# Polarity gap from unequal oxide voltage drops

Two gate biases of equal size and opposite sign put different voltages across the oxide when the gate is n+ polysilicon and the substrate is p-type silicon. Let $V>0$ be the common size of the two biases. The difference between the two oxide drops is

$$
\Delta V=-2V_{FB}-\psi_{inv}-\psi_{poly}+\lvert\psi_{acc}\rvert ,
$$

and, for a lifetime that depends exponentially on the oxide drop, the ratio of lifetimes is

$$
\frac{t_-}{t_+}=e^{\gamma_V\Delta V}.
$$

The subscripts $+$ and $-$ denote gate bias $+V$ and $-V$. The derivation has two parts: electrostatics gives $\Delta V$, and the lifetime law turns it into a ratio.

## Premises and conventions

1. **Bias.** Source, drain and substrate are grounded. The gate voltage $V_G$ is measured against them. Each electrode has a flat Fermi level, $E_{F,g}$ in the gate and $E_{F,s}$ in the substrate, so that $qV_G=-(E_{F,g}-E_{F,s})$ with $q>0$.
2. **Bands.** Gate and substrate are both silicon and have the same relation between valence-band edge and electrostatic potential, $E_v(x)=E_0-q\phi(x)$. The interfaces carry no dipole steps.
3. **Doping.** Each electrode is uniformly doped and neutral far from the oxide. In these neutral regions the Fermi level lies $f_g$ above the valence edge in the gate and $f_s$ above it in the substrate, with $f_g>f_s$.
4. **Oxide.** The oxide has thickness $t_{ox}$ and permittivity $\varepsilon_{ox}$. It contains no charge, and neither do its interfaces.
5. **Gate band bending.** At $+V$ the gate is depleted and drops $\psi_{poly}>0$. At $-V$ electrons accumulate in the gate, and this layer is taken as metallic, with zero potential drop.
6. **Lifetime.** At fixed area, temperature and failure fraction, the lifetime $t$ obeys $d\ln t/d\lvert V_{ox}\rvert=-\gamma_V$. The constant $\gamma_V$ and the lifetime at a given $\lvert V_{ox}\rvert$ are the same for both polarities. This premise isolates the electrostatic part of the polarity gap.

The coordinate $x$ runs from the gate to the substrate, with the oxide between $x=0$ and $x=t_{ox}$. A positive field points from gate to substrate.

## Step 1: from gate voltage to total potential drop

Let $\phi_g$ and $\phi_s$ be the potentials in the neutral gate and the neutral substrate. By premises 2 and 3,

$$
E_{F,g}=E_0-q\phi_g+f_g,\qquad E_{F,s}=E_0-q\phi_s+f_s .
$$

Subtracting the second equation from the first and dividing by $-q$ gives

$$
V_G=(\phi_g-\phi_s)-\frac{f_g-f_s}{q}.
$$

The flat-band voltage is the gate voltage at which the potential is the same everywhere. Setting $\phi_g=\phi_s$ yields

$$
V_{FB}=-\frac{f_g-f_s}{q}<0 .
$$

With no charge in the oxide and neutral electrodes, a constant potential does satisfy Poisson's equation, so this is a true flat-band state. The total potential drop is therefore

$$
\phi_g-\phi_s=V_G-V_{FB}.
$$

The flat-band voltage is negative, so it increases the total drop at positive gate bias and, for $V>-V_{FB}$, reduces its size at negative gate bias.

## Step 2: splitting the drop

The total drop is the sum of three parts, obtained by inserting the potentials at the two interfaces:

$$
V_G-V_{FB}=\underbrace{\phi_g-\phi(0)}_{\psi_g}+\underbrace{\phi(0)-\phi(t_{ox})}_{V_{ox}}+\underbrace{\phi(t_{ox})-\phi_s}_{\psi_s}.
$$

Here $\psi_g$ is the drop in the gate, $V_{ox}$ the signed oxide drop and $\psi_s$ the surface potential of the substrate.

The signs follow from charge balance:

- If $\psi_s>0$, the region near the substrate surface has fewer holes and more electrons than the neutral bulk. Its charge per area $Q_s$ is negative. Gauss's law gives an oxide field $F_{ox}=-Q_s/\varepsilon_{ox}>0$.
- The oxide holds no charge, so $F_{ox}$ is uniform and $V_{ox}=F_{ox}t_{ox}$. Hence $V_{ox}$ has the sign of $\psi_s$.
- The gate carries the opposite charge, $Q_g=\varepsilon_{ox}F_{ox}$. A positive $Q_g$ requires electrons to be driven from the gate interface, which means $\psi_g>0$. A negative $Q_g$ is the accumulated case, with $\psi_g=0$ by premise 5.

If $\psi_s<0$, the signs of $Q_s$, $F_{ox}$ and $V_{ox}$ reverse. No part of the sum therefore opposes the others, and the sign of $V_G-V_{FB}$ fixes the sign of $V_{ox}$.

## Step 3: positive gate bias

At $V_G=+V$ the total drop $V-V_{FB}$ is positive, because $V_{FB}<0$. Take $V$ large enough to invert the substrate surface, and write $\psi_s=\psi_{inv}>0$ and $\psi_g=\psi_{poly}>0$. The sum in step 2 becomes

$$
V-V_{FB}=\psi_{poly}+V_{ox,+}+\psi_{inv},
$$

so that

$$
V_{ox,+}=V-V_{FB}-\psi_{inv}-\psi_{poly}.
$$

Both band bendings use up part of the total drop and lower the voltage across the oxide.

## Step 4: negative gate bias

At $V_G=-V$ the total drop is $-V-V_{FB}$. It is negative if

$$
V>-V_{FB}.
$$

This condition is needed for accumulation. The surface potential is then $\psi_s=-\lvert\psi_{acc}\rvert$, and $\psi_g=0$. The sum in step 2 becomes

$$
-V-V_{FB}=V_{ox,-}-\lvert\psi_{acc}\rvert .
$$

Solving for the signed oxide drop gives $V_{ox,-}=-V-V_{FB}+\lvert\psi_{acc}\rvert$. It is negative by step 2, so its size is

$$
\lvert V_{ox,-}\rvert=V+V_{FB}-\lvert\psi_{acc}\rvert .
$$

## Step 5: the difference in oxide drop

Define the gap as the difference of the magnitudes at the same $V$:

$$
\Delta V=V_{ox,+}-\lvert V_{ox,-}\rvert .
$$

Inserting steps 3 and 4,

$$
\begin{aligned}
\Delta V&=(V-V_{FB}-\psi_{inv}-\psi_{poly})-(V+V_{FB}-\lvert\psi_{acc}\rvert)\\
&=-2V_{FB}-\psi_{inv}-\psi_{poly}+\lvert\psi_{acc}\rvert .
\end{aligned}
$$

The explicit $V$ cancels. The flat-band voltage appears twice because it raises one oxide drop and lowers the other. The accumulation term has a plus sign because it lowers the drop that is subtracted. The band bendings are to be taken at the biases concerned: $\psi_{inv}$ and $\psi_{poly}$ at $+V$, and $\psi_{acc}$ at $-V$.

If the accumulated gate has a finite drop of size $\lvert\psi_{g,acc}\rvert$, the same sum in step 4 lowers $\lvert V_{ox,-}\rvert$ by that amount. The gap then gains the term $+\lvert\psi_{g,acc}\rvert$. Premise 5 sets this term to zero.

## Step 6: from oxide drops to lifetimes

Integrate the lifetime law of premise 6 from $\lvert V_{ox,-}\rvert$ to $V_{ox,+}$:

$$
\ln t_+-\ln t_-=-\int_{\lvert V_{ox,-}\rvert}^{V_{ox,+}}\gamma_V\,dv=-\gamma_V\Delta V .
$$

Changing the sign and taking the exponential gives

$$
\boxed{\frac{t_-}{t_+}=\exp\!\left[\gamma_V\left(-2V_{FB}-\psi_{inv}-\psi_{poly}+\lvert\psi_{acc}\rvert\right)\right]}
$$

For $\Delta V>0$ the lifetime is longer at negative gate bias. The constant $\gamma_V$ refers to the **oxide drop**. Its relation to a slope taken against gate voltage follows from the gate depletion.

## Step 7: gate depletion and the slope against gate voltage

Let the depleted part of the gate have donor density $N_g$, no mobile carriers, permittivity $\varepsilon_s$ and width $w$. Its charge balances the oxide field:

$$
qN_gw=\varepsilon_{ox}\frac{V_{ox,+}}{t_{ox}}.
$$

With $s$ measured from the depletion edge towards the oxide, Gauss's law gives the field $qN_gs/\varepsilon_s$. Its integral is the gate drop:

$$
\psi_{poly}=\int_0^w\frac{qN_gs}{\varepsilon_s}\,ds=\frac{qN_gw^2}{2\varepsilon_s}=aV_{ox,+}^2,\qquad a=\frac{\varepsilon_{ox}^2}{2q\varepsilon_sN_gt_{ox}^2}.
$$

Now hold $\psi_{inv}$ and $\psi_{acc}$ fixed as the bias changes. Step 3 reads

$$
V_{ox,+}+aV_{ox,+}^2=V-V_{FB}-\psi_{inv}.
$$

Differentiating both sides with respect to $V$ gives

$$
\frac{dV_{ox,+}}{dV}=\frac{1}{1+2aV_{ox,+}}=\frac{1}{1+r},\qquad r=\frac{2\psi_{poly}}{V_{ox,+}} .
$$

Step 4 gives $d\lvert V_{ox,-}\rvert/dV=1$. By the chain rule, the slopes of $-\ln t$ against the size of the gate bias are

$$
\gamma_{G,+}=\frac{\gamma_V}{1+r},\qquad \gamma_{G,-}=\gamma_V .
$$

A slope measured at positive gate bias must therefore be multiplied by $1+r$ before it enters the boxed formula. Subtracting the two derivatives of the oxide drops gives

$$
\frac{d\,\Delta V}{dV}=\frac{1}{1+r}-1=-\frac{r}{1+r}.
$$

Gate depletion makes the gap shrink as the common bias grows, because the depleted gate takes up part of each increase at positive bias.

## Step 8: biases that give equal lifetime

By premise 6, equal oxide drops give equal lifetimes. Let $V_-^{*}$ be the size of the negative gate bias that matches the lifetime at $+V$. Step 4 requires

$$
V_-^{*}+V_{FB}-\lvert\psi_{acc}\rvert=V_{ox,+}.
$$

With $\psi_{acc}$ held fixed, inserting step 3 gives

$$
V_-^{*}=V-2V_{FB}-\psi_{inv}-\psi_{poly}+\lvert\psi_{acc}\rvert=V+\Delta V .
$$

The polarity gap is thus also a shift along the gate-voltage axis. A comparison of the two polarities at equal oxide drop removes the electrostatic part of the lifetime ratio.

## Numerical illustration

Take a model transistor with an oxide of 1.5 nm and a polysilicon depletion drop of 0.2 V at a gate bias of +1.8 V. The opposite bias is −1.8 V. The other parameters are assumed:

- Fermi-level heights $f_g$ = 1.1 eV and $f_s$ = 0.1 eV
- surface potentials $\psi_{inv}$ = 1.1 V and $\lvert\psi_{acc}\rvert$ = 0.2 V, held fixed when the bias is varied
- acceleration constant $\gamma_V$ = 10 V⁻¹, referred to the oxide drop
- relative permittivities 4 for the oxide and 12 for the gate

**Flat band.** Step 1 gives $V_{FB}$ = −1 V. The bias exceeds $-V_{FB}$, so the substrate is accumulated at negative bias.

**Oxide drops.** Steps 3 and 4, with $F_{ox}=V_{ox}/t_{ox}$, give:

| Gate bias | Size of oxide drop (V) | Size of oxide field (MV/cm) |
|---|---:|---:|
| +1.8 V | 1.50 | 10 |
| −1.8 V | 0.600 | 4 |

**Gap and lifetime ratio.** Each term of $\Delta V$ contributes a factor $\exp(\gamma_V\times\text{term})$:

| Term | Value (V) | Factor in $t_-/t_+$ |
|---|---:|---:|
| $-2V_{FB}$ | 2 | 4.85 × 10⁸ |
| $-\psi_{inv}$ | −1.10 | 1.67 × 10⁻⁵ |
| $-\psi_{poly}$ | −0.200 | 0.135 |
| $+\lvert\psi_{acc}\rvert$ | 0.200 | 7.39 |
| Sum of values, product of factors | 0.900 | 8100 |

The model lifetime at negative bias is 8100 times that at positive bias.

**Gate depletion.** The stated gate drop corresponds to a donor density of 1.84 × 10²⁰ cm⁻³ and a depletion width of 1.20 nm. The ratio $r$ is 0.267. The slope against gate voltage is 7.89 V⁻¹ at positive bias and 10 V⁻¹ at negative bias.

**Equal lifetime.** A negative gate bias of size 2.70 V gives the same oxide drop, and hence the same model lifetime, as the positive bias of 1.8 V.

At the same size of gate bias, the oxide drop is larger at positive than at negative bias, as the two curves show for an oxide of 1.5 nm, a gate donor density of 1.84 × 10²⁰ cm⁻³, $V_{FB}$ = −1 V, $\psi_{inv}$ = 1.1 V and $\lvert\psi_{acc}\rvert$ = 0.2 V, all held fixed. The curves draw closer as the bias grows, because the depleted gate takes up part of each increase at positive bias. The horizontal line marks the oxide drop of 1.50 V, which is reached at +1.8 V and at −2.70 V.

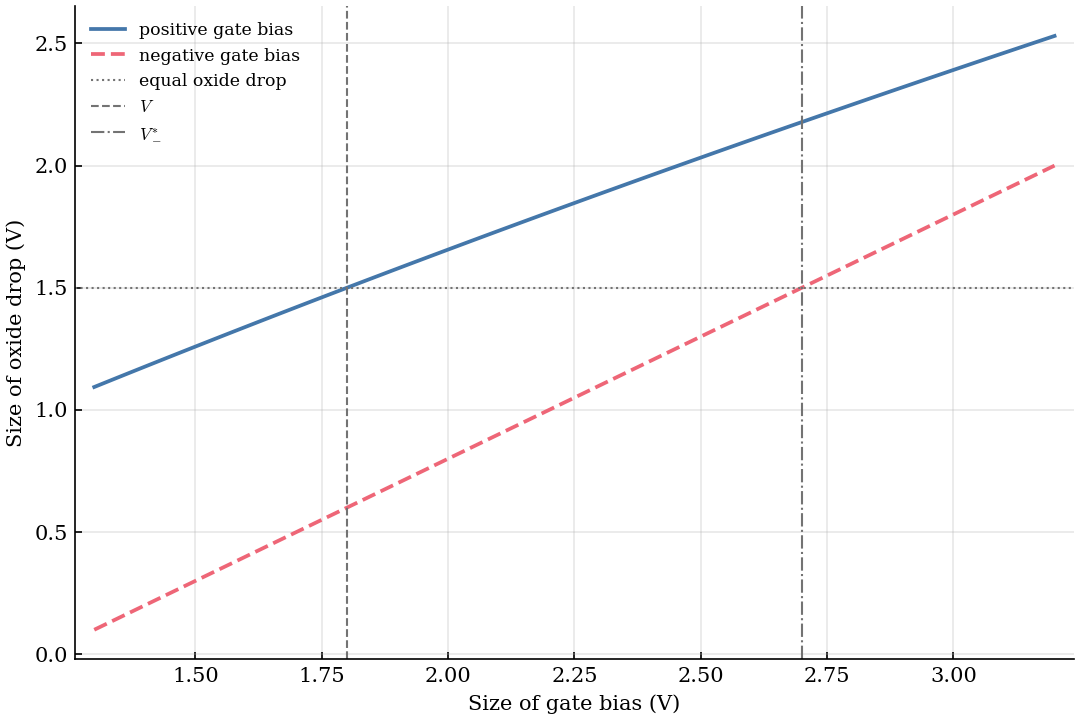

